\section{Rates of pair generation and recombination in a silicon nanocrystal from its occupation statistics}

\subsection{Stationary law of a complex-balanced network}

Let $n=(n_i)$ be the particle numbers in a well-mixed volume $\Omega$. A reaction $y\to y'$ replaces the complex $y$, a vector of non-negative integers, by the complex $y'$. With $|y|=\sum_i y_i$, its mass-action jump rate is
\begin{equation}
w_{y\to y'}(n)=\kappa_{y\to y'}\,\Omega^{1-|y|}\prod_i\frac{n_i!}{(n_i-y_i)!},
\end{equation}
and is zero if some $n_i<y_i$. The master equation reads
\begin{equation}
\partial_tP(n)=\sum_{y\to y'}\bigl[w_{y\to y'}(n+y-y')P(n+y-y')-w_{y\to y'}(n)P(n)\bigr].
\label{eq:master}
\end{equation}
Write $c^y=\prod_i c_i^{y_i}$. A positive concentration vector $c$ is a complex-balanced fixed point of the rate equations if, for every complex $z$,
\begin{equation}
\sum_{y\to z}\kappa_{y\to z}\,c^y=c^z\sum_{z\to y'}\kappa_{z\to y'}.
\label{eq:balance}
\end{equation}
A network is weakly reversible if each reaction lies on a directed cycle of complexes. Its deficiency is the number of complexes minus the number of connected components of the reaction graph minus the rank of the vectors $y'-y$. By the deficiency-zero theorem, a weakly reversible network of deficiency zero has such a $c$ for all positive rate constants.

Define the product-Poisson weight
\begin{equation}
\pi(n)=\prod_i\frac{(\Omega c_i)^{n_i}}{n_i!},
\label{eq:product}
\end{equation}
with $\pi=0$ if an argument is negative. Cancelling factorials gives $w_{y\to y'}(n)\pi(n)=\Omega\kappa_{y\to y'}c^y\pi(n-y)$. For $P=\pi$ the right side of Eq.~\eqref{eq:master}, sorted by complexes, is therefore
\begin{equation}
\Omega\sum_z\pi(n-z)\Bigl[\sum_{y\to z}\kappa_{y\to z}\,c^y-c^z\sum_{z\to y'}\kappa_{z\to y'}\Bigr]=0 .
\end{equation}
Hence $\pi$, normalised on an irreducible class of states that no jump enters or leaves, is stationary. This is the Anderson--Craciun--Kurtz theorem; its proof uses Eq.~\eqref{eq:balance} and does not require detailed balance.

\subsection{Model of the nanocrystal}

An illuminated Si nanocrystal is modelled as a well-mixed volume holding free electrons $e$, free holes $h$ and bound pairs $X$. It exchanges no charge with its surroundings, and its dynamics is assumed to consist of four mass-action reactions:
\begin{equation}
\emptyset\xrightarrow{\;g\;}e+h,\qquad
e+h\xrightarrow{\;b\;}X,\qquad
X\xrightarrow{\;\nu\;}e+h,\qquad
X\xrightarrow{\;\gamma\;}\emptyset .
\end{equation}
These are generation, binding, dissociation and recombination. With $G=g\Omega$ and $B=b/\Omega$, their jump rates are $G$, $Bn_en_h$, $\nu n_X$ and $\gamma n_X$. The network is weakly reversible, with three complexes, one component and rank two, so its deficiency is zero. Generation has no reverse jump, so detailed balance fails.

The excess electron number $Q=n_e-n_h$ is conserved. For $Q\ge0$, label the states by $m=n_h$ and $k=n_X$, so that $n_e=m+Q$. Every state leads to $(0,0)$ by binding and recombination, and is reached from it by generation and binding. Each $Q$ thus defines an irreducible class. The sum $m+k$ increases through generation alone, at the constant rate $G$, so finitely many jumps occur in a finite time and the stationary law of the class is unique.

Equation~\eqref{eq:balance} gives $g=\gamma c_X$ and $bc_ec_h=(\nu+\gamma)c_X$. Therefore
\begin{equation}
\mu\equiv\Omega c_X=\frac{G}{\gamma},\qquad
\lambda\equiv\Omega^2c_ec_h=\frac{G(\nu+\gamma)}{B\gamma},
\label{eq:forward}
\end{equation}
and Eq.~\eqref{eq:product} becomes
\begin{equation}
P(m,k)=p_m\,\frac{e^{-\mu}\mu^k}{k!},\qquad
p_m=\frac{\lambda^m}{Z\,m!\,(m+Q)!},\qquad
Z=\lambda^{-Q/2}I_Q(2\sqrt\lambda),
\label{eq:law}
\end{equation}
where $I_Q$ is the modified Bessel function. The numbers $m$ and $k$ are independent. Summing the recurrence $(m+1)(m+1+Q)p_{m+1}=\lambda p_m$ gives $\langle m(m+Q)\rangle=\lambda$. The mean and variance of $m$ are then
\begin{equation}
M=\frac{\partial\ln Z}{\partial\ln\lambda}=\sqrt\lambda\,\frac{I_{Q+1}(2\sqrt\lambda)}{I_Q(2\sqrt\lambda)},\qquad
V=\frac{\partial M}{\partial\ln\lambda}=\lambda-QM-M^2 .
\label{eq:moments}
\end{equation}

The four rates enter Eq.~\eqref{eq:law} through the two combinations $\lambda$ and $\mu$. Determining all four therefore takes two further data that involve time. One is the mean recombination rate $J=\gamma\langle k\rangle=G$. The other is the mean dwell time $\tau$ in the state $(m,k)=(0,1)$, where the binding rate vanishes, so that $1/\tau=G+\nu+\gamma$.

\subsection{Data and problem}

The following data are made for the exercise. In $N=10000$ independent snapshots of the stationary state, counted without detection error, $m$ free holes were found $N_m$ times:
\begin{center}
\begin{tabular}{c|cccccc}
$m$ & 0 & 1 & 2 & 3 & 4 & 5\\
\hline
$N_m$ & 3561 & 4338 & 1702 & 356 & 39 & 4
\end{tabular}
\end{center}
No larger $m$ occurred. The same snapshots contained $K=6204$ bound pairs in total. Two separate runs, with independent standard errors, gave
\begin{equation}
J=(2.00\pm0.04)\ \mathrm{ms}^{-1},\qquad
\tau=(0.081\pm0.002)\ \mathrm{ms}.
\end{equation}
The task is to find $Q$, $G$, $B$, $\nu$ and $\gamma$ with their standard errors. Errors are propagated to first order, and $s_x$ denotes the standard error of $\ln x$. The inferred values are those of the model.

\subsection{The conserved charge}

Snapshots without holes occur, so $Q\ge0$. In the following ratio $\lambda$ and $Z$ cancel:
\begin{equation}
R=\frac{p_1^2}{p_0p_2}=\frac{2(Q+2)}{Q+1},\qquad Q=\frac{4-R}{R-2}.
\label{eq:ratio}
\end{equation}
Its estimate is $\hat R=N_1^2/(N_0N_2)=3.10$. The counts are multinomial, with covariances $N(p_i\delta_{ij}-p_ip_j)$, so that
\begin{equation}
\mathrm{Cov}(\ln N_i,\ln N_j)=\frac{\delta_{ij}}{Np_i}-\frac1N .
\end{equation}
The coefficients $(-1,2,-1)$ of the logarithms in $\ln\hat R$ sum to zero, which removes the term $1/N$. Estimating $Np_i$ by $N_i$ and differentiating Eq.~\eqref{eq:ratio} gives
\begin{equation}
s_R^2=\frac1{N_0}+\frac4{N_1}+\frac1{N_2},\qquad
\sigma_Q=(Q+1)(Q+2)\,s_R .
\end{equation}
Thus $s_R=0.042$, and the estimate with $Q$ treated as continuous is $0.81\pm0.22$.

The integers $Q=0,1,2$ predict $R=4,3,8/3$. Their logarithms lie 6.0, 0.8 and 3.6 standard errors from $\ln\hat R$. Since $R$ decreases with $Q$, larger integers lie farther away. We adopt $Q=1$, one excess electron, and the errors below are conditional on this value.

\subsection{The parameters of the stationary law}

By Eq.~\eqref{eq:law}, the log-likelihood of the snapshots is, up to a constant,
\begin{equation}
\ln L=N(\bar m\ln\lambda-\ln Z)+K\ln\mu-N\mu,\qquad
\bar m=\frac1N\sum_m mN_m=0.8986.
\end{equation}
Its maximum satisfies $M(\lambda)=\bar m$ and $\mu=K/N$. The root for $\lambda$ is unique because $\partial M/\partial\ln\lambda=V>0$.

A fluctuation $\delta\bar m$, of variance $V/N$, shifts $\ln\lambda$ by $\delta\bar m/V$ according to Eq.~\eqref{eq:moments}. The total $K$ is Poisson distributed with mean $N\mu$. Hence
\begin{equation}
s_\lambda^2=\frac1{NV},\qquad s_\mu^2=\frac1{N\mu}.
\end{equation}
Although both estimates come from the same snapshots, the product form makes their errors independent. With $V=0.702$ the results are
\begin{equation}
\lambda=2.408\pm0.029,\qquad
\mu=0.620\pm0.008.
\end{equation}
The fitted counts $Np_m$ for $m=0,\dots,5$ are 3575, 4305, 1728, 347, 41.8 and 3.4. Each differs from the observed count by less than its own square root.

\subsection{The rates and their errors}

Put $u=1/\tau-J=\nu+\gamma$. Inverting Eq.~\eqref{eq:forward} gives
\begin{equation}
G=J,\qquad \gamma=\frac J\mu,\qquad
\nu=\frac1\tau-J-\frac J\mu,\qquad B=\frac{u\mu}{\lambda}.
\end{equation}
All four rates are positive if $J\tau(1+1/\mu)<1$; the data give $0.423$ for the left side. The variations are
\begin{align}
\delta\ln\gamma&=\delta\ln J-\delta\ln\mu,\\
\delta\nu&=-\frac{\delta\ln\tau}{\tau}-(J+\gamma)\,\delta\ln J+\gamma\,\delta\ln\mu,\\
\delta\ln B&=-\frac{\delta\ln\tau}{u\tau}-\frac Ju\,\delta\ln J+\delta\ln\mu-\delta\ln\lambda .
\end{align}
The errors of $\tau$, $J$, $\mu$ and $\lambda$ are independent, so they add in quadrature:
\begin{align}
s_\gamma^2&=s_J^2+s_\mu^2,\\
\sigma_\nu^2&=\frac{s_\tau^2}{\tau^2}+(J+\gamma)^2s_J^2+\gamma^2s_\mu^2,\\
s_B^2&=\frac{s_\tau^2}{u^2\tau^2}+\frac{J^2s_J^2}{u^2}+s_\mu^2+s_\lambda^2 .
\end{align}
The inferred rates are
\begin{equation}
\begin{aligned}
G&=(2.00\pm0.04)\ \mathrm{ms}^{-1}, &
\gamma&=(3.22\pm0.08)\ \mathrm{ms}^{-1},\\
\nu&=(7.12\pm0.32)\ \mathrm{ms}^{-1}, &
B&=(2.67\pm0.09)\ \mathrm{ms}^{-1}.
\end{aligned}
\end{equation}

The dissociation rate has the largest relative error, 4.6\%. It is obtained as a difference, which amplifies the relative error of $\tau$ by the factor $1/(\nu\tau)=1.73$; the dwell time accounts for 88\% of $\sigma_\nu^2$. The data shared by $\nu$ and $B$ give the covariance
\begin{equation}
\mathrm{Cov}(\nu,\ln B)=\frac{s_\tau^2}{u\tau^2}+\frac{J(J+\gamma)}{u}\,s_J^2+\gamma s_\mu^2 ,
\end{equation}
which corresponds to a correlation coefficient of $0.89$. As $N\to\infty$, $s_\lambda$ and $s_\mu$ vanish, while the errors of $J$ and $\tau$ leave relative errors of 4.5\% in $\nu$ and 3.0\% in $B$.

The relative errors of $\nu$, $B$ and $\gamma$ fall with the number of snapshots $N$ and then level off, that of $\gamma$ at the error $s_J=2.0\%$ of the generation rate; the curves hold $Q=1$, $\lambda$, $\mu$, and $J$ and $\tau$ with their errors fixed. Below $N\approx2300$ the binding rate is the least precise, and above it the dissociation rate. At the present $N=10000$ the error of $\nu$ is already close to its limit, so reducing it takes a better measurement of $\tau$ rather than more snapshots.

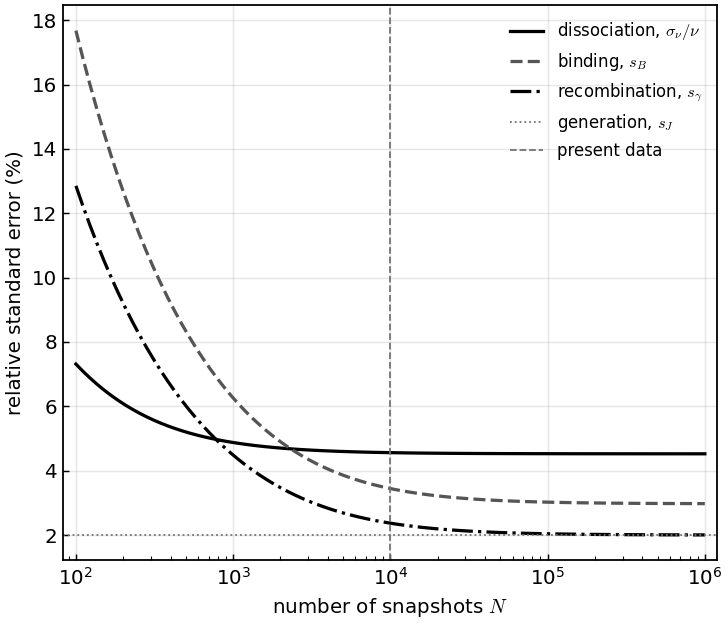

